# Slowing of step flow by kink-blocking impurities

Impurities that hold up kinks slow a straight step less than they slow the kinks themselves. Let a kink wait a mean time $s$ at a clean site, and let a fraction $g$ of the sites hold an impurity that adds a mean delay $b$. If the impurities leave the nucleation of kink pairs unchanged, the kink speed $u$ is divided by $1+gb/s$, and in mean field the velocity $v$ of the straight step is divided by the square root of that factor:

$$
u=\frac{u_0}{1+gb/s},\qquad v=\frac{v_0}{\sqrt{1+gb/s}} .
$$

The subscript 0 marks the same step without impurities.

## Model and conventions

The model is a long, straight step on a silicon surface in an alkaline etchant. The step retreats as atoms are removed from it, row by row. The symbols are:

- $a$: spacing of sites along the step.
- $h$: distance by which the step retreats when one complete row is removed.
- $J$: number of kink pairs nucleated per unit length of step and per unit time. On a lattice with nucleation rate $k$ per site, $J=k/a$.
- $n_+$, $n_-$: numbers of right-moving and left-moving kinks per unit length.
- $u$: mean speed of a kink along the step, a positive number for both directions.
- $v$: mean retreat velocity of the step, positive during etching.

The premises are:

1. **Kink motion.** A kink advances by one site when the atom in front of it is removed. It does not move backwards. At a clean site the removal has the constant rate $1/s$.
2. **Blocking.** Each site is blocked with probability $g$, independently of all others. The impurity stays until a kink reaches it. It then leaves at the constant rate $1/b$, after which the atom is removed at the rate $1/s$.
3. **Nucleation.** Pairs form at random places with the same $J$ whether or not impurities are present. Each pair consists of one right-moving and one left-moving kink.
4. **Annihilation.** Two kinks that meet in the same row vanish together. The time needed to remove the last atom between them is neglected.
5. **Dilute kinks.** The distance between kinks is much larger than $a$, so kinks are treated as points. Kinks that move in the same direction do not delay one another.
6. **Mean field.** Each kink moves at its long-run mean speed $u$, and the positions of right-moving and left-moving kinks are uncorrelated.

## Step 1: mean time per site

Write the time that a kink spends at one site as

$$
\tau = X + BY .
$$

Here $X$ is the removal time, exponentially distributed with mean $s$. The variable $B$ is 1 at a blocked site and 0 at a clean one, and $Y$ is the release time of the impurity, exponentially distributed with mean $b$. The three are independent, so

$$
\langle\tau\rangle=\langle X\rangle+\langle B\rangle\langle Y\rangle=s+gb .
$$

A kink that passes $M$ sites travels the distance $Ma$ in the time $\tau_1+\dots+\tau_M$. Each atom is removed once, so the times belong to different sites and are independent. By the law of large numbers their sum divided by $M$ tends to $\langle\tau\rangle$. The long-run speed is therefore

$$
u=\frac{a}{s+gb}=\frac{u_0}{1+gb/s},\qquad u_0=\frac{a}{s}.
$$

### Average the times, not the site speeds

It is tempting to average the speeds $a/s$ and $a/(s+b)$ with the weights $1-g$ and $g$. Those weights count sites, whereas a mean speed needs weights that count time. The fraction of its time that a kink spends at blocked sites is

$$
\varphi=\frac{g(s+b)}{s+gb},
$$

because a blocked site takes the mean time $s+b$. The correctly weighted average is

$$
(1-\varphi)\frac{a}{s}+\varphi\,\frac{a}{s+b}
=\frac{(1-g)a+ga}{s+gb}=\frac{a}{s+gb},
$$

which agrees with the result from the mean time.

### Spread of the travel time

The variance of $\tau$ tells how closely a kink follows its mean speed. For an exponential distribution the mean square is twice the square of the mean, so $\langle X^2\rangle=2s^2$ and $\langle Y^2\rangle=2b^2$. Since $B^2=B$,

$$
\operatorname{Var}(\tau)=\operatorname{Var}(X)+\operatorname{Var}(BY)
=s^2+2gb^2-g^2b^2 .
$$

Variances of independent times add. Over $M$ sites, the standard deviation of the travel time divided by its mean is

$$
\delta_M=\frac{\sqrt{s^2+g(2-g)b^2}}{(s+gb)\sqrt{M}} .
$$

This ratio falls as $1/\sqrt M$. A small $\delta_M$ over the typical path of a kink supports the use of one mean speed in premise 6.

## Step 2: balance of kinks

Consider one right-moving kink. Left-moving kinks approach it at the relative speed $2u$. During a short time $dt$ it meets those that lie within the distance $2u\,dt$ ahead, and by premise 6 their mean number is $2u\,n_-\,dt$. With $n_+$ right-moving kinks per unit length, the number of annihilations per unit length and time is $2u\,n_+n_-$.

Each nucleation creates one kink of either direction, and each annihilation removes one of either direction:

$$
\frac{dn_+}{dt}=\frac{dn_-}{dt}=J-2u\,n_+n_- .
$$

The difference $n_+-n_-$ is therefore constant. A step that starts straight has no kinks, so the difference is zero and both densities equal one function $n(t)$:

$$
\frac{dn}{dt}=J-2u\,n^2,\qquad n(0)=0 .
$$

The solution is

$$
n(t)=\sqrt{\frac{J}{2u}}\;\tanh\!\left(\sqrt{2Ju}\;t\right).
$$

To verify it, differentiate. The left side becomes $J\,\mathrm{sech}^2(\sqrt{2Ju}\,t)$, and the right side is $J-J\tanh^2(\sqrt{2Ju}\,t)$, which is the same function. At long times the hyperbolic tangent tends to 1, so the steady density is

$$
n=\sqrt{\frac{J}{2u}} .
$$

Slower kinks take longer to meet, so their density rises. This rise offsets part of the loss of speed.

## Step 3: velocity of the step

During $dt$ each kink moves by $u\,dt$, and the step retreats by $h$ over that length. Per unit length there are $2n$ kinks, counting both directions. The area removed per unit length is thus $2n\,u\,h\,dt$, and this is the mean retreat $v\,dt$. Hence

$$
v=2hnu=2hu\sqrt{\frac{J}{2u}}=h\sqrt{2Ju}.
$$

The nucleation events themselves remove one atom each, which would add $haJ$ to the velocity. Relative to $v$ this contribution is

$$
\frac{haJ}{2hnu}=\frac{aJ}{2nu}=an,
$$

where the last form uses $J=2un^2$. Premise 5 makes $an$ small, so the contribution is dropped.

### Check by following single pairs

The same velocity follows from the life of a kink. In the steady state a right-moving kink meets a partner at the constant rate $2un$, so its lifetime is exponentially distributed. Its mean path is

$$
\ell=\int_0^\infty ut\;2un\,e^{-2unt}\,dt=\frac{1}{2n}=\sqrt{\frac{u}{2J}} .
$$

Each pair removes a strip of mean length $2\ell$ and depth $h$. Since $J$ pairs form per unit length and time,

$$
v=2hJ\ell=2hJ\sqrt{\frac{u}{2J}}=h\sqrt{2Ju},
$$

as before. The path also supplies the number of sites for the spread formula, $M=\ell/a$.

## Step 4: effect of the impurities

The impurities leave $h$ and $J$ unchanged, so the ratio of the velocities with and without them is

$$
\frac{v}{v_0}=\frac{h\sqrt{2Ju}}{h\sqrt{2Ju_0}}=\sqrt{\frac{u}{u_0}}
=\frac{1}{\sqrt{1+gb/s}} .
$$

With the abbreviation $Q=1+gb/s$, the three changes fit together as follows:

- the speed of each kink is divided by $Q$;
- the density of kinks is multiplied by $\sqrt Q$;
- the step velocity, proportional to their product, is divided by $\sqrt Q$.

Two limits show how the delay enters. For $gb\ll s$, expansion to first order gives

$$
\frac{u}{u_0}\approx 1-\frac{gb}{s},\qquad \frac{v}{v_0}\approx 1-\frac{gb}{2s},
$$

so the step loses half the fraction of its velocity that the kinks lose. For $gb\gg s$, the ratio tends to $\sqrt{s/(gb)}$. Insertion of $v_0=h\sqrt{2Ja/s}$ then gives

$$
v\approx h\sqrt{\frac{2Ja}{gb}} .
$$

At fixed $J$ the clean waiting time has dropped out of this limit, and the release of impurities sets the pace.

The curve for the step velocity lies above the curve for the kink speed throughout, and on the logarithmic axes the two draw apart as the delay grows. Plotted are $v/v_0$ and $u/u_0$ against $gb/s$, with $J$ and $h$ held fixed. Both curves are nearly flat while $gb\ll s$; for $gb\gg s$ they become straight lines, and that of the step falls half as steeply as that of the kinks.

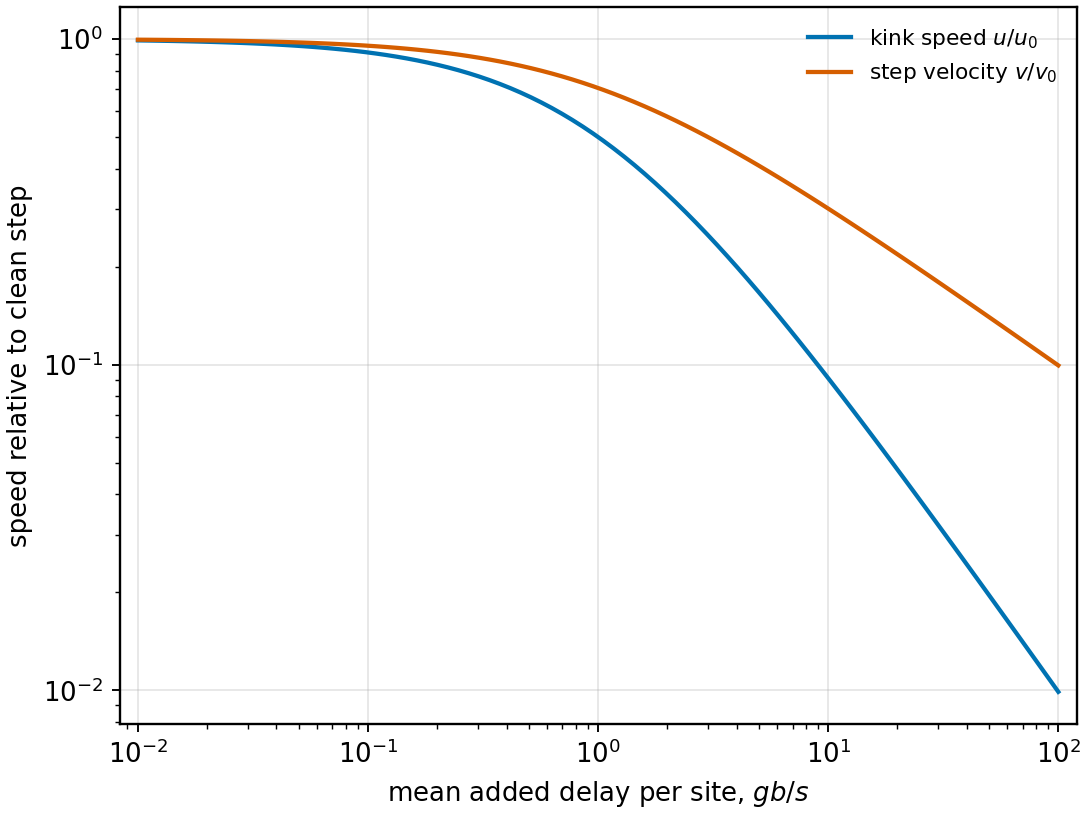

The relation can also be inverted. A simulated pair of velocities $v$ and $v_0$ with known $g$ and $s$ yields the delay within the same premises:

$$
b=\frac{s}{g}\left[\left(\frac{v_0}{v}\right)^2-1\right].
$$

## Numerical illustration: a kinetic Monte Carlo step

Take a kinetic Monte Carlo model of the step in which 1% of the sites are blocked. The remaining parameters are assumed:

- waiting time at a clean site, $s$ = 10⁻⁶ s;
- added delay at a blocked site, $b$ = 3 × 10⁻⁴ s;
- pair nucleation rate per site, $k$ = 10⁻⁴ per second;
- site spacing, $a$ = 0.4 nm;
- retreat per row, $h$ = 0.3 nm.

The results describe this model step.

**Kink speed.** The mean time per site is $s+gb$ = 4.00 × 10⁻⁶ s, and the slowing factor is $Q$ = 4. An average of the site speeds weighted by sites would have given $u/u_0$ = 0.990, whereas the correct ratio is 0.250. A kink spends the fraction $\varphi$ = 0.752 of its time at blocked sites.

**Step velocity.** The formulas of steps 1 to 3 give:

| Quantity | Without impurities | With impurities |
|---|---|---|
| Kink speed $u$ (nm/s) | 4.00 × 10⁵ | 1.00 × 10⁵ |
| Density $n$ of kinks in each direction (per cm) | 177 | 354 |
| Step velocity $v$ (nm/s) | 4.24 | 2.12 |

The velocity ratio is $v/v_0$ = 0.500.

**Premises.** Three numbers test the assumptions for the blocked step:

- The product $an$ is 1.41 × 10⁻⁵, so the kinks are dilute.
- The mean path covers $M$ = 3.54 × 10⁴ sites, of which 354 are blocked on average. The relative spread of the travel time over this path is $\delta_M$ = 0.0563.
- Kinks moving in one direction pass a given position at the mean rate $nu$. During a mean stay $s+b$ at a blocked site, the expected number of followers that arrive is $nu(s+b)$ = 0.00106.

With these parameters, blocking 1% of the sites lowers the kink speed to 25% of its clean value and the step velocity to 50%.